# Overlap in two-orbital perturbation theory: a wrong attempt and its repair

## The model

Take a nitrogen 2pπ orbital $\phi_1$ and a boron 2pπ orbital $\phi_2$ on neighbouring sites of hexagonal BN. Both are real and normalised, with overlap $S=\langle\phi_1|\phi_2\rangle$ and $|S|<1$. The one-electron Hamiltonian $\hat H$ has real elements $H_{ij}$, and $\Delta=H_{22}-H_{11}>0$.

Assume $H_{11}$ = −13 eV, $H_{22}$ = −8 eV, $H_{12}$ = −3.6 eV and $S$ = 0.2. Every number below belongs to this two-orbital model, not to the real BN sheet.

A state $c_1\phi_1+c_2\phi_2$ of energy $E$ satisfies

$$\begin{aligned}(H_{11}-E)c_1+(H_{12}-ES)c_2&=0,\\(H_{12}-ES)c_1+(H_{22}-E)c_2&=0.\end{aligned}\tag{1}$$

A non-zero solution requires

$$(H_{11}-E)(H_{22}-E)=(H_{12}-ES)^2.\tag{2}$$

We want both levels to second order in the interaction.

## A wrong attempt

**This attempt and its answer are wrong.** Try to spot the faulty line.

**Line A.** The overlap is small, so replace $H_{12}-ES$ by $H_{12}$:

$$(H_{11}-E)(H_{22}-E)=H_{12}^2.$$

**Line B.** For the lower root put $H_{22}-E\approx\Delta$, and for the upper root put $H_{11}-E\approx-\Delta$:

$$E_1^{\rm w}=H_{11}-\frac{H_{12}^2}{\Delta},\qquad E_2^{\rm w}=H_{22}+\frac{H_{12}^2}{\Delta}\qquad\text{(wrong)}.$$

**Line C.** Each level moves outward by 2.592 eV, giving the wrong separation 10.184 eV.

> **Predict.** Move the zero of energy by adding a constant $C$ to $\hat H$. What must happen to the separation? What happens to $H_{12}$?

## The symptom

The diagonal elements become $H_{11}+C$ and $H_{22}+C$. Because the orbitals overlap, the off-diagonal element changes too:

$$\langle\phi_1|\hat H+C|\phi_2\rangle=H_{12}+CS.$$

With $E\to E+C$, every bracket in equation (2) keeps its value. Both roots therefore move by $C$, and their separation stays fixed.

The wrong formulas instead give the separation

$$\Delta+\frac{2(H_{12}+CS)^2}{\Delta}.$$

Putting the zero at the nitrogen level, $C$ = 13 eV, changes it from 10.184 eV to 5.400 eV. Choosing $C=-H_{12}/S$ = 18 eV removes the level shifts altogether. A separation that depends on the zero of energy gives the error away.

Adding $C$ to $\hat H$ tests the attempt, and the plot shows the separation against $C$ for the assumed matrix elements, with $\Delta$ = 5.0 eV and $S$ = 0.2 held fixed. The roots of (2) stay 5.984 eV apart for every $C$. The wrong separation follows a parabola, which falls to the unperturbed value $\Delta$ at $C$ = 18 eV and then rises again.

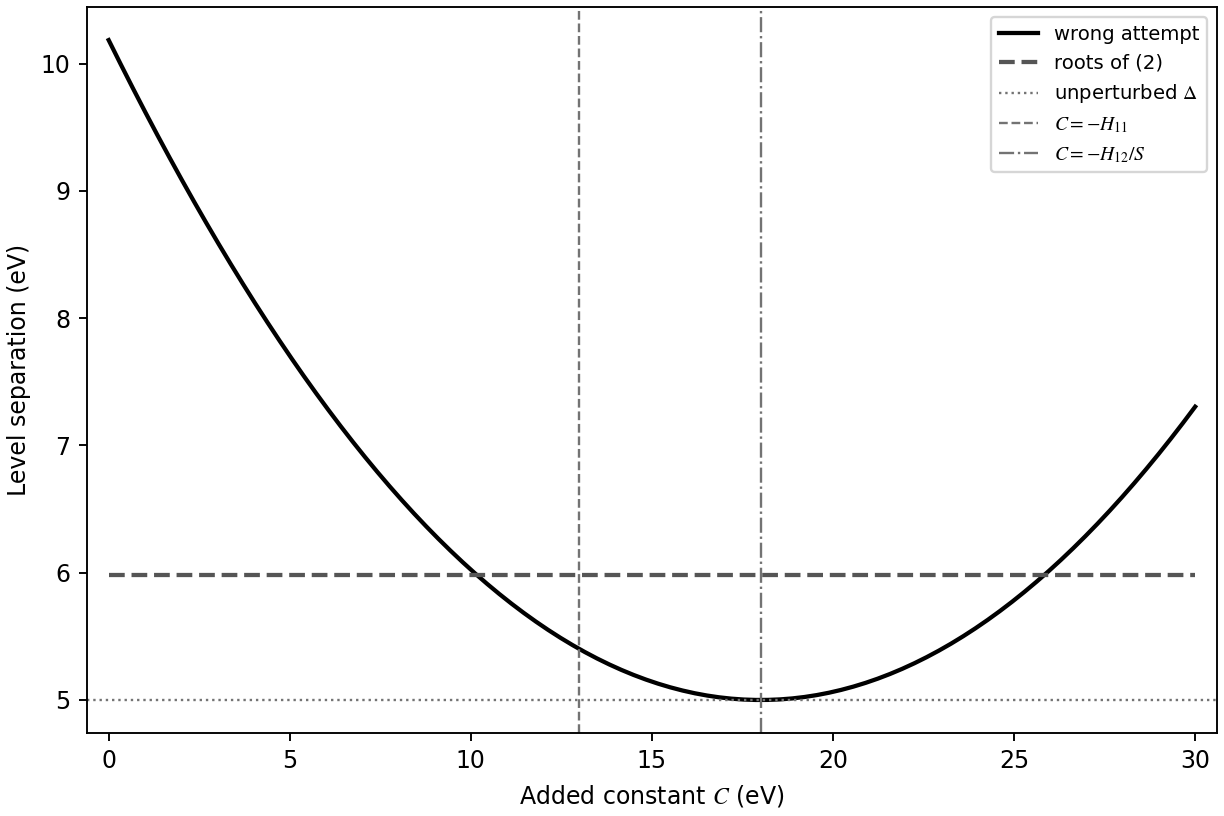

> **Predict.** Which line destroyed the invariance, and how large was the term it dropped?

## The faulty line

It is Line A. The small number $S$ enters multiplied by an energy, so the comparison to make is between $ES$ and $H_{12}$. At $E=H_{11}$ the dropped term is -2.60 eV, against a retained -3.60 eV. The invariant coupling is the whole combination $H_{12}-ES$, and its square belongs in the numerator.

## The mended derivation

Count $H_{12}$ and $S$ as the same order by multiplying both by a parameter $\lambda$, set to 1 at the end:

$$(H_{11}-E)(H_{22}-E)=\lambda^2(H_{12}-ES)^2.$$

Since $\Delta>0$, the roots at $\lambda=0$ are simple, and for small $\lambda$ each is a power series in $\lambda^2$.

> **Predict.** The right side already carries $\lambda^2$. Which value of $E$ belongs there? Is it the same for both levels?

Each level takes its own unperturbed energy, so there are two couplings:

$$V_1=H_{12}-H_{11}S,\qquad V_2=H_{12}-H_{22}S.$$

Insert $E=H_{11}+\lambda^2e_1$ and compare the $\lambda^2$ terms to get $-e_1\Delta=V_1^2$. Likewise, $E=H_{22}+\lambda^2e_2$ gives $e_2\Delta=V_2^2$. To second order,

$$\boxed{E_1=H_{11}-\frac{(H_{12}-H_{11}S)^2}{\Delta},\qquad E_2=H_{22}+\frac{(H_{12}-H_{22}S)^2}{\Delta}.}$$

The premises are $\Delta>0$ and small $S$, $V_1/\Delta$ and $V_2/\Delta$. Adding $C$ changes neither $V_1$ nor $V_2$, so the symptom is gone.

For the lower state, the second row of (1) gives

$$\frac{c_2}{c_1}=\frac{H_{12}-E_1S}{E_1-H_{22}}\approx t,\qquad t=\frac{H_{12}-H_{11}S}{H_{11}-H_{22}},$$

with corrections starting at third order. Normalisation requires $c_1^2(1+2tS+t^2)=1$ to second order. Taking $c_1>0$ and expanding the square root gives, to that order,

$$\psi_1=\left(1-tS-\tfrac12t^2\right)\phi_1+t\,\phi_2.$$

> **Predict.** Does the upper level still rise by as much as the lower one falls?

Because $V_2-V_1=-S\Delta$, the two shifts add to

$$\frac{V_2^2-V_1^2}{\Delta}=-S(V_1+V_2).$$

Here $V_1$ = -1.00 eV and $V_2$ = -2.00 eV, so the rise exceeds the fall by 0.60 eV. The wrong attempt makes this difference zero.

## The size of the error

Solving the quadratic (2) without expansion gives the reference values

$$E_\mp=\frac{H_{11}+H_{22}-2H_{12}S\mp\sqrt{\Delta^2+4V_1V_2}}{2(1-S^2)}.$$

| Quantity | Wrong attempt | Mended, second order | Roots of (2) |
|---|---|---|---|
| Shift of the N level (eV) | -2.592 | -0.200 | -0.179 |
| Shift of the B level (eV) | 2.592 | 0.800 | 0.804 |
| Separation (eV) | 10.184 | 6.000 | 5.984 |

The wrong separation is too large by 4.20 eV, or 70 %. The mended one is off by 0.016 eV.

The same slip gives the mixing ratio $c_2/c_1=-H_{12}/\Delta$ = 0.720. The mended value is $t$ = 0.200, and equation (1) with $E_-$ gives 0.186.

> **Predict.** Would weakening the interaction, by reducing $\lambda$, cure the relative error in the shifts?

It would not. The ratio of each wrong shift to its second-order value is $(H_{12}/V_i)^2$, from which $\lambda$ cancels. In this model the slip inflates the nitrogen shift by a factor of 13.0 and the boron shift by a factor of 3.24, however small $\lambda$ is made.